Wafer curvature from tall, narrow, unpassivated lines

Parallel metal lines that stand free on a wafer pull on it along their length. If their height is much greater than their width, their mean stress across the width vanishes. The wafer then bends one way along the lines and the opposite way across them:

κ_∥ = 6 f h E_f e / (E_s h_s²),  κ_⊥ = −ν_s κ_∥.

The derivation first relates the two curvatures to the forces carried by the lines. It then finds these forces, with a bound on the transverse one that holds at any line spacing.

PREMISES AND CONVENTIONS

Axes. x runs along the lines, y across them and z upwards. z = 0 is the mid-plane of the wafer, which fills −h_s/2 < z < h_s/2. Height above the foot of a line is ζ = z − h_s/2.

Lines. Each line has a rectangular section of width b and height h. The pitch is p, with b < p, and the area fraction is f = b/p. The lines are bonded to the wafer at their feet. Their sides and tops are free, and no other layer is present.

Materials. Line and wafer are linear elastic and isotropic, with Young's moduli E_f, E_s and Poisson's ratios ν_f, ν_s. Strains and slopes are small.

Misfit. Measured from the stress-free wafer, an unstressed line would have the strain −e in every direction. With e > 0 the line must be stretched to fit, so it is in tension.

Loading. No outer force or moment acts on the wafer. The region considered is far from wafer edges and line ends, so strains do not depend on x and repeat in y with period p. Mirror symmetry in x removes the shears xy and xz.

Curvature. If w is the upward deflection, κ_∥ = ∂²w/∂x² and κ_⊥ = ∂²w/∂y², the latter averaged over a pitch. Positive curvature makes the line side concave.

Thick wafer. Results are taken to leading order as h_s grows with the line section, the pitch and the moduli held fixed.

Removing a dielectric from between the lines enters through the free sides. For a given e, linear elasticity has one stress state, so the order of the removal steps does not enter as long as e stays the same.

STEP 1. AVERAGE STRAINS IN THE WAFER

Let ⟨…⟩ be the average over one pitch at fixed z inside the wafer.

Since strains do not depend on x, compatibility requires all second derivatives of ε_xx in y and z to vanish. So ε_xx is linear in y and z, and periodicity removes the term in y. Continuity of displacement at the foot carries the same function into the line.

For the y direction, compatibility reads

∂²ε_yy/∂z² + ∂²ε_zz/∂y² = 2 ∂²ε_yz/∂y∂z.

Averaging over a pitch removes every term that is a y derivative of a periodic quantity. What remains is d²⟨ε_yy⟩/dz² = 0. Hence

ε_xx = a_x − κ_∥ z,  ⟨ε_yy⟩ = a_y − κ_⊥ z,

with constants a_x and a_y.

The vertical stress averages to zero. Vertical equilibrium is ∂σ_yz/∂y + ∂σ_zz/∂z = 0, and its average is d⟨σ_zz⟩/dz = 0. The back face is free, so ⟨σ_zz⟩ = 0 throughout the wafer. Hooke's law therefore gives

⟨σ_xx⟩ = E_s (ε_xx + ν_s ⟨ε_yy⟩)/(1 − ν_s²),
⟨σ_yy⟩ = E_s (⟨ε_yy⟩ + ν_s ε_xx)/(1 − ν_s²).

These averages hold right up to the surface, although the local stress under each line varies with y.

STEP 2. CURVATURES FROM THE LINE FORCES

Define the line forces per unit length of wafer cut as

N_x = (1/p) ∫ σ_xx dA,  N_y = (1/p) ∫ σ_yy dA,

where dA = dy dζ and the integrals cover one line section.

On a cut normal to x, the total force and moment per pitch are zero. On a cut normal to y, horizontal equilibrium makes the force ∫σ_yy dz independent of y. The free wafer edges make it zero.

The vertical shear force on such a cut is also independent of y. It is odd under reflection about the centre of a line, so it is zero. The moment ∫zσ_yy dz is then independent of y too, and the free edges make it zero. Averaging these statements over a pitch gives

∫⟨σ_xx⟩ dz + N_x = 0,
∫⟨σ_yy⟩ dz + N_y = 0,

with z running through the wafer, and corresponding equations for the moments.

The moment of the line stress σ_xx about the mid-plane is

(h_s/2) N_x + (1/p) ∫ ζσ_xx dA.

As h_s grows, the first term grows in proportion to it and the second stays finite. The leading term is (h_s/2)N_x, and likewise (h_s/2)N_y for the other direction.

The constants a_x and a_y drop out of the wafer's moment because ∫z dz = 0. With ∫z² dz = h_s³/12, moment balance becomes

E_s h_s³ (κ_∥ + ν_s κ_⊥) / [12(1 − ν_s²)] = N_x h_s/2,
E_s h_s³ (κ_⊥ + ν_s κ_∥) / [12(1 − ν_s²)] = N_y h_s/2.

Subtracting ν_s times the second equation from the first isolates κ_∥, and the reverse operation isolates κ_⊥:

κ_∥ = 6(N_x − ν_s N_y)/(E_s h_s²),
κ_⊥ = 6(N_y − ν_s N_x)/(E_s h_s²).  (A)

As a check, a continuous film has N_x = N_y = hE_f e/(1 − ν_f). Equation (A) then gives Stoney's equal curvatures, 6hE_f e(1 − ν_s)/[(1 − ν_f)E_s h_s²].

Force balance gives a_x = −(N_x − ν_s N_y)/(E_s h_s). The strain along x at the wafer surface is thus

a_x − κ_∥h_s/2 = −4(N_x − ν_s N_y)/(E_s h_s).  (B)

It falls as 1/h_s. To leading order, the line stress can therefore be found with ε_xx = 0.

STEP 3. FORCE ALONG THE LINES

Hooke's law in the line, including the misfit, is

ε_xx = −e + [σ_xx − ν_f(σ_yy + σ_zz)]/E_f.

Setting ε_xx = 0 gives

σ_xx = E_f e + ν_f(σ_yy + σ_zz).

The part of a line above any height ζ has free sides and a free top. Its vertical equilibrium requires ∫σ_zz dy = 0 at that height. The area integral of σ_zz therefore vanishes, and

N_x = f h E_f e + ν_f N_y.  (C)

The remaining unknown is N_y.

STEP 4. SPLITTING OFF THE UNIAXIAL STATE

Take first a state with σ_xx = E_f e in each line, no other line stress, and no stress in the wafer. The line strains are

ε_xx = 0,  ε_yy = ε_zz = −e − ν_f e = −g,  where g = (1 + ν_f)e.

This state satisfies equilibrium and leaves the sides and tops free. It fails at the foot, where the line has u_y = −gy, with y measured from its centre, while the wafer has u_y = 0.

A correction field v repairs the mismatch. It has ε_xx = 0, free outer surfaces and continuous tractions at the foot. Its displacement jumps there, line minus wafer, by

Δv_y = gy,  Δv_z = 0.

The uniaxial state contains no σ_yy, so the whole transverse force comes from the correction. Write D = ∫σ_yy dA over one line, which makes N_y = D/p.

STEP 5. THE TRANSVERSE FORCE AS AN ENERGY

Multiply the equilibrium equation ∂σ_yy/∂y + ∂σ_yz/∂ζ = 0 by y and integrate over the line section. The divergence theorem and the free surfaces give

D = −∫ yσ_yz dy, taken along the foot.

Let U be the elastic energy of the correction field in one pitch, per unit length along x. Twice this energy equals the work of the boundary tractions on their displacements.

At the foot, the tractions on line and wafer are opposite, so their work is −∫σ_yz Δv_y dy = −g∫yσ_yz dy.

The two vertical sides of the wafer cell, placed in the gaps, do no net work. Since strains repeat from cell to cell, the displacements on these sides differ by a rigid motion: v_y differs by a linear function of z, and v_z by a constant. The corresponding force, moment and shear force on the cut are all zero by Step 2. Therefore

2U = gD.  (D)

Since U is positive, D has the sign of e: tensile lines also pull inwards across their width.

STEP 6. AN UPPER BOUND AT ANY SPACING

Among displacement fields with the prescribed jump at the foot, the actual one has the least energy. To see this, write a trial field as v + q. The difference q is continuous at the foot. The energy of the trial field is U, plus the energy of q, plus the work of the actual stress on the strain of q. That work vanishes by the boundary argument of Step 5, now without a jump. The energy of q cannot be negative.

Choose a trial field that leaves the wafer at rest and has in the line

v_y = gy exp(−ζ/L),  v_z = 0.

Its strains are ε_yy = g exp(−ζ/L) and γ_yz = −(gy/L) exp(−ζ/L). With

M_f = E_f(1 − ν_f)/[(1 + ν_f)(1 − 2ν_f)],  G_f = E_f/[2(1 + ν_f)],

the energy density is (M_f ε_yy² + G_f γ_yz²)/2. Extending the integral from ζ = h to infinity adds a positive amount, so

U < (g²/4) [M_f bL + G_f b³/(12L)].

The right side is least at L = b√[G_f/(12M_f)], where its two terms are equal. This gives

U < (g²b²/2) √(M_f G_f/12).

Insert this into D = 2U/g and replace g by (1 + ν_f)e. For e > 0,

0 < D < c E_f e b²,  c = √{(1 − ν_f)/[24(1 − 2ν_f)]}.

Neither the pitch nor the wafer stiffness appears in this bound. It covers sparse and dense lines alike, provided that a gap remains.

STEP 7. THE TALL-LINE LIMIT

Let η be the ratio of the mean transverse stress in the line to E_f e:

η = D/(bhE_f e),  0 < η < cb/h.

For e < 0 both D and e change sign, and η is unchanged. From D and equation (C), the line forces are

N_y = f h E_f e η,  N_x = f h E_f e (1 + ν_f η).

Put these into (A) and define κ₀ = 6fhE_f e/(E_s h_s²):

κ_∥ = κ₀ [1 + (ν_f − ν_s)η],
κ_⊥ = κ₀ [−ν_s + (1 − ν_sν_f)η].  (E)

As b/h → 0, the bound forces η → 0. The result is

κ_∥ = 6fhE_f e/(E_s h_s²),  κ_⊥ = −ν_s κ_∥.

The lines then carry a uniaxial mean stress E_f e, which is why the factor 1/(1 − ν_f) of a continuous film is absent. The opposite curvature across the lines is the Poisson response of the wafer to a moment about one axis.

The moment equations of Step 2 can also be read backwards. The mean stress along a line is

N_x/(fh) = E_s h_s² (κ_∥ + ν_s κ_⊥) / [6(1 − ν_s²)fh].

This relation does not use the limit b/h → 0. Given both curvatures, it needs neither E_f nor e.

NUMERICAL ILLUSTRATION: EXPOSED COPPER LINES

Copper lines of height 500 nm, width 50 nm and pitch 100 nm stand on a model wafer of thickness 750 µm after the dielectric between them has been removed. Thus f = 0.500 and h/b = 10.

Copper. The compiled room-temperature constants listed by Blaschke are C11 = 168.3 GPa, C12 = 121.2 GPa and C44 = 75.7 GPa. The model assumes randomly oriented grains and treats the line as isotropic, with the Hill average of the shear modulus:

K_f = (C11 + 2C12)/3,
G_V = (C11 − C12 + 3C44)/5,
G_R = 5(C11 − C12)C44/[4C44 + 3(C11 − C12)],
G_f = (G_V + G_R)/2.

Then E_f = 9K_f G_f/(3K_f + G_f) = 128 GPa and ν_f = E_f/(2G_f) − 1 = 0.345.

Wafer. The assumed values are E_s = 160 GPa, ν_s = 0.25 and a linear expansion of 3 ppm/K.

Misfit. The lines are assumed to be stress-free at 393 K and to stay elastic down to 293 K. The compiled expansion of copper at 293 K, 16.5 ppm/K (Kaye and Laby Online), is assumed constant over this interval. The difference in expansion times the temperature drop gives e = 0.135 %, and the uniaxial line stress is E_f e = 172 MPa.

Curvatures. In the tall-line limit,

κ_∥ = 0.00287 m⁻¹, a radius of 348 m,
κ_⊥ = −7.18 × 10⁻⁴ m⁻¹.

The line side is concave along the lines and convex across them.

Finite height. Here c = 0.296, so η lies between 0 and 0.0296. By (E), κ_∥ lies between 0.002873 and 0.002881 m⁻¹, and κ_⊥ between −7.18 × 10⁻⁴ and −6.41 × 10⁻⁴ m⁻¹.

The tall-line limit of κ_⊥/κ₀ is compared here with its upper bound at finite height, from (E) with η = cb/h, for ν_f = 0.345 and ν_s = 0.25. The actual ratio lies between the two curves, which approach each other as the lines become taller relative to their width. At the marked h/b = 10 of the example they are still 0.027 apart.

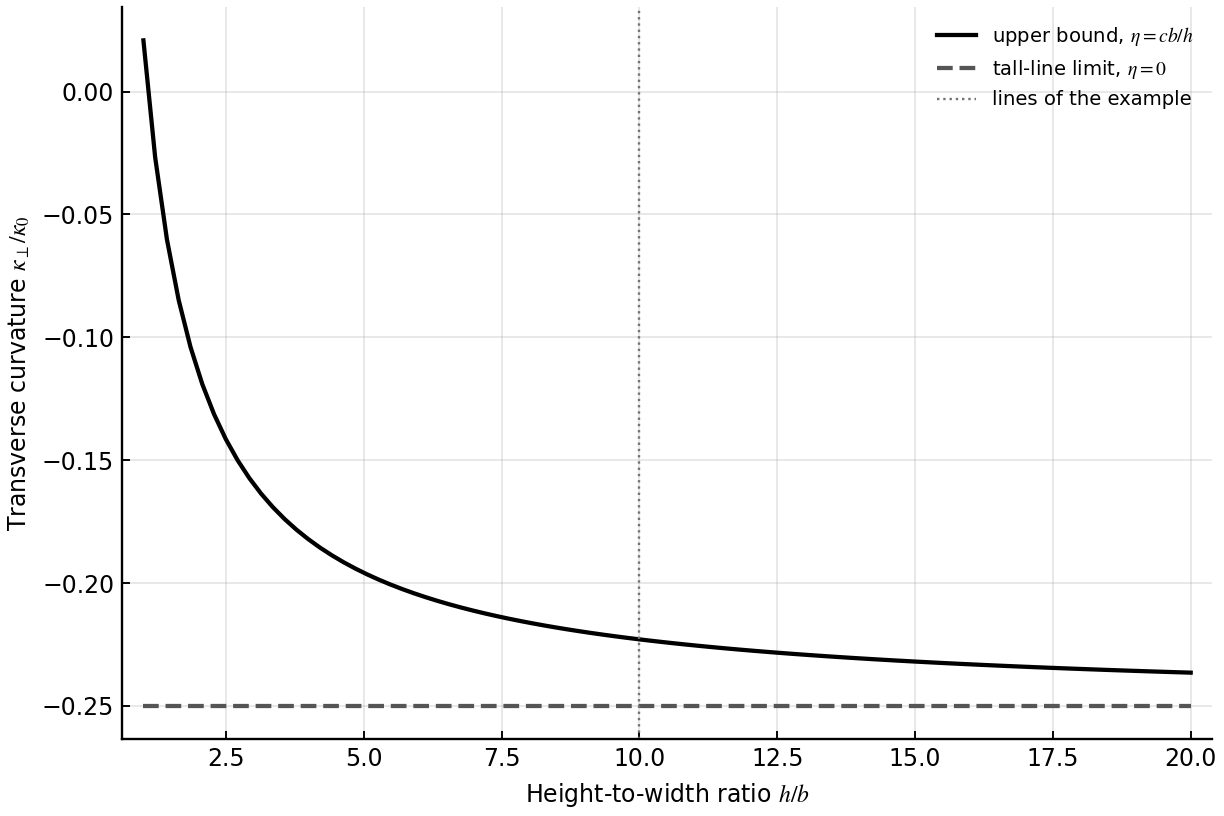

Finite wafer thickness. By (B) with η = 0, the wafer's surface strain along the lines has the magnitude 4fhE_f/(E_s h_s) = 0.00106 times e. The ratio h/h_s is 6.67 × 10⁻⁴.

These curvatures belong to the model, since they rest on the assumed wafer constants and stress-free temperature.